**Question.** A film of 2H WSe$_2$ is treated with butyllithium. The treatment leaves $n$ lithium ions per formula unit in the film, and each ion has given one electron to the host. Find the electron density above which the metallic 1T$'$ polytype has a lower energy than the semiconducting 2H polytype. Derive it by two different methods, state what each assumes, and evaluate it for a model film.

**Notation and shared premises**

All energies are per formula unit, and $n$ counts added electrons per formula unit. Electron levels are measured from one common zero, an electron at rest in vacuum.

- $\Delta E_0>0$ is the energy of neutral 1T$'$ minus that of neutral 2H.
- $E_c$ is the conduction band edge of 2H, and $E_F$ is the Fermi level of neutral 1T$'$. Their offset is $\delta=E_c-E_F>0$.
- The bands are rigid: added electrons fill the levels of the neutral polytype without shifting them.
- The levels are flat: all added electrons enter at $E_c$ in 2H and at $E_F$ in 1T$'$.
- The levels have $p_S$ free places per formula unit in 2H and $p_M$ in 1T$'$, and $n$ exceeds neither number.
- The lithium ions are spread evenly and stay in place. Each region keeps its $n$ electrons, so two uniform films with equal $n$ are compared.
- The remaining energy of the ions and their coupling to the added electrons is the same function $C(n)$ in both polytypes.

The quantity to find is $G(n)=E_{1T'}(n)-E_{2H}(n)$. The metallic polytype is favoured where $G(n)<0$.

## Method 1: a closed cycle through the vacuum

Energy is a function of state, so $G(n)$ equals the energy needed to convert the charged 2H film into the charged 1T$'$ film along any path. The path chosen here removes the added electrons, converts the neutral film and puts the electrons back. The temperature is zero.

To make the flat-level limit explicit, give each band a constant density of states near the filling level, $D_S$ in 2H and $D_M$ in 1T$'$, in states per energy and formula unit. Flat levels are the limit in which both densities grow without bound while the numbers of places stay fixed.

**Step 1. Remove the electrons from 2H.** They occupy the energies from $E_c$ to $E_c+n/D_S$. Lifting an electron from energy $\varepsilon$ to the vacuum zero costs $-\varepsilon$. With the coupling term, the cost is

$$
W_1=-\int_{E_c}^{E_c+n/D_S}\varepsilon\,D_S\,d\varepsilon-C(n)
=-nE_c-\frac{n^2}{2D_S}-C(n).
$$

**Step 2. Convert the neutral film.** By definition, $W_2=\Delta E_0$.

**Step 3. Return the electrons to 1T$'$.** They fill the energies from $E_F$ to $E_F+n/D_M$:

$$
W_3=\int_{E_F}^{E_F+n/D_M}\varepsilon\,D_M\,d\varepsilon+C(n)
=nE_F+\frac{n^2}{2D_M}+C(n).
$$

**Step 4. Add the three terms.** The coupling energy cancels, which leaves

$$
G(n)=\Delta E_0-n\,(E_c-E_F)+\frac{n^2}{2}\left(\frac1{D_M}-\frac1{D_S}\right).
$$

**Step 5. Take the flat-level limit.** Both inverse densities go to zero, so

$$
G(n)=\Delta E_0-n\delta .
$$

This line starts at $\Delta E_0>0$ and falls with slope $-\delta<0$. It crosses zero once, and $G(n)<0$ holds for

$$
\boxed{\,n>n^*=\frac{\Delta E_0}{E_c-E_F}\,}
$$

The switch occurs within the model if $n^*$ is smaller than both $p_S$ and $p_M$.

## Method 2: partition function and Legendre transform

This method starts from the statistics of electrons on a flat level and reaches the ground state as the limit of zero temperature.

**Step 1. Grand potential.** Let polytype $i$ have a level at $\varepsilon_i$ with $g_i$ places per formula unit, spin included. Each place is empty or holds one electron, independently of the others. At chemical potential $\mu$ and temperature $T$, one place has the partition function $1+e^{(\mu-\varepsilon_i)/k_BT}$. Let $U_i$ be the ground-state energy of the neutral host's remaining degrees of freedom, without the electrons on this level. Their thermal excitations are left out, since $T\to0$ is taken at the end. Then

$$
\Omega_i=U_i-g_ik_BT\ln\!\left(1+e^{(\mu-\varepsilon_i)/k_BT}\right).
$$

**Step 2. Occupation.** The number of electrons on the level is

$$
-\frac{\partial\Omega_i}{\partial\mu}=g_if_i,\qquad
f_i=\frac{1}{1+e^{(\varepsilon_i-\mu)/k_BT}} .
$$

Solving for the chemical potential gives

$$
\mu=\varepsilon_i+k_BT\ln\frac{f_i}{1-f_i}.
$$

For a partly filled level, $\mu\to\varepsilon_i$ as $T\to0$. The flat level of the metal therefore lies at its Fermi level, $\varepsilon_M=E_F$. For 2H, $\varepsilon_S=E_c$.

**Step 3. Free energy at fixed electron number.** The film is large, so its free energy per formula unit follows from the Legendre transform $\Omega_i+\mu g_if_i$. Inserting $\mu$ and adding the common term $C(n)$ gives

$$
F_i=U_i+C(n)+g_if_i\varepsilon_i+g_ik_BT\left[f_i\ln f_i+(1-f_i)\ln(1-f_i)\right].
$$

**Step 4. Zero temperature.** The derivative of the bracket with respect to $f_i$ is $\ln[f_i/(1-f_i)]$. It vanishes at $f_i=1/2$, where the bracket has its minimum $-\ln2$. At $f_i\to0$ and $f_i\to1$ the bracket tends to zero. It is thus bounded, and its product with $k_BT$ vanishes as $T\to0$.

**Step 5. Insert the electron numbers.** The 2H level is empty in the neutral film, so $g_Sf_S=n$. The 1T$'$ level already holds $m$ electrons, with $0<m<g_M$, so $g_Mf_M=m+n$. The free places are $p_S=g_S$ and $p_M=g_M-m$. At $T\to0$,

$$
F_S=U_S+C(n)+nE_c,\qquad F_M=U_M+C(n)+(m+n)E_F .
$$

**Step 6. Identify the neutral cost.** At $n=0$ the difference is $U_M+mE_F-U_S$, which is $\Delta E_0$ by definition. Hence

$$
F_M-F_S=\Delta E_0+nE_F-nE_c=\Delta E_0-n\delta .
$$

The difference is negative for $n>\Delta E_0/(E_c-E_F)$, which is the boxed result.

## Evaluation for a model film

The energies are assumed parameters: $\Delta E_0=$ 0.3 eV, $E_c=$ −3.6 eV and $E_F=$ −4.4 eV. Each level is also assumed to have one free place per formula unit. The offset is $\delta=$ 0.800 eV, and the threshold is

$n^*=$ 0.375 electrons per formula unit.

With one electron per lithium ion, this is also the threshold lithium content per formula unit. It is smaller than one, so the free places suffice.

| $n$ per formula unit | $G(n)$ in eV | favoured polytype |
|---|---|---|
| 0.2 | 0.140 | 2H |
| 0.375 | 0 | equal energies |
| 0.6 | −0.180 | 1T$'$ |

For the density per area, a 2H layer has one formula unit in a hexagonal cell of area $A=\sqrt3\,a^2/2$. The compiled lattice constant is $a=$ 3.282 Å at 300 K (listed by arXiv:1605.07067), so $A=$ 9.33 Å$^2$. The threshold per layer, referred to the 2H area, is

$n^*/A=$ 4.02 × 10¹⁴ cm$^{-2}$.

Since the energies are assumed, this density belongs to the model film.

## What each route assumes

**Method 1** uses zero temperature, energy as a function of state, and a constant density of states over the filled range. Flatness enters in its last step, where it removes the term in $n^2$. If $D_M=D_S$, that term cancels without the limit, and the same threshold follows for bands of finite density of states.

**Method 2** uses independent electrons, at most one per place, and a film large enough for the Legendre transform. The level is flat from the start. Zero temperature enters as a limit, which removes the entropy term from the free energy.

**Both methods** use the shared premises, including the fixed $n$ in every region. To see what this premise does, let electrons move freely between regions at no electrostatic or boundary cost, and set $C=0$. A converted fraction $n/p_M$ of the film can then hold all added electrons at $E_F$. Its energy relative to uniform 2H is

$$
\frac{n}{p_M}\Delta E_0+nE_F-nE_c=n\left(\frac{\Delta E_0}{p_M}-\delta\right).
$$

For $p_M>n^*$ this is negative at every $n>0$, so partial conversion would lower the energy at any doping. The threshold $n^*$ therefore applies to the comparison of uniform films, in which each region keeps its own electrons.

The energy of uniform 1T$'$ falls below that of uniform 2H only beyond $n^*=$ 0.375, whereas the line for partial conversion lies below both for $0<n<1$ and meets the 1T$'$ line at $n=1$, where the whole film is converted. The energies are plotted per formula unit relative to uniform 2H for the model film, with $\Delta E_0=$ 0.3 eV, $\delta=$ 0.800 eV and $p_M=1$; the line for partial conversion assumes freely moving electrons and $C=0$.

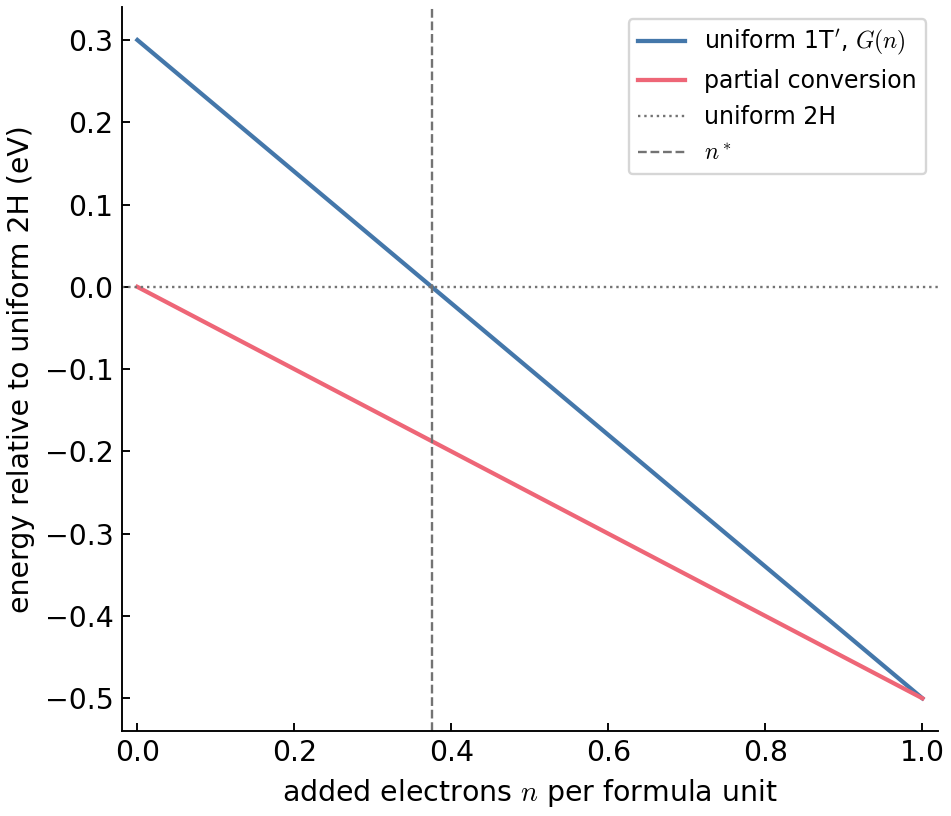

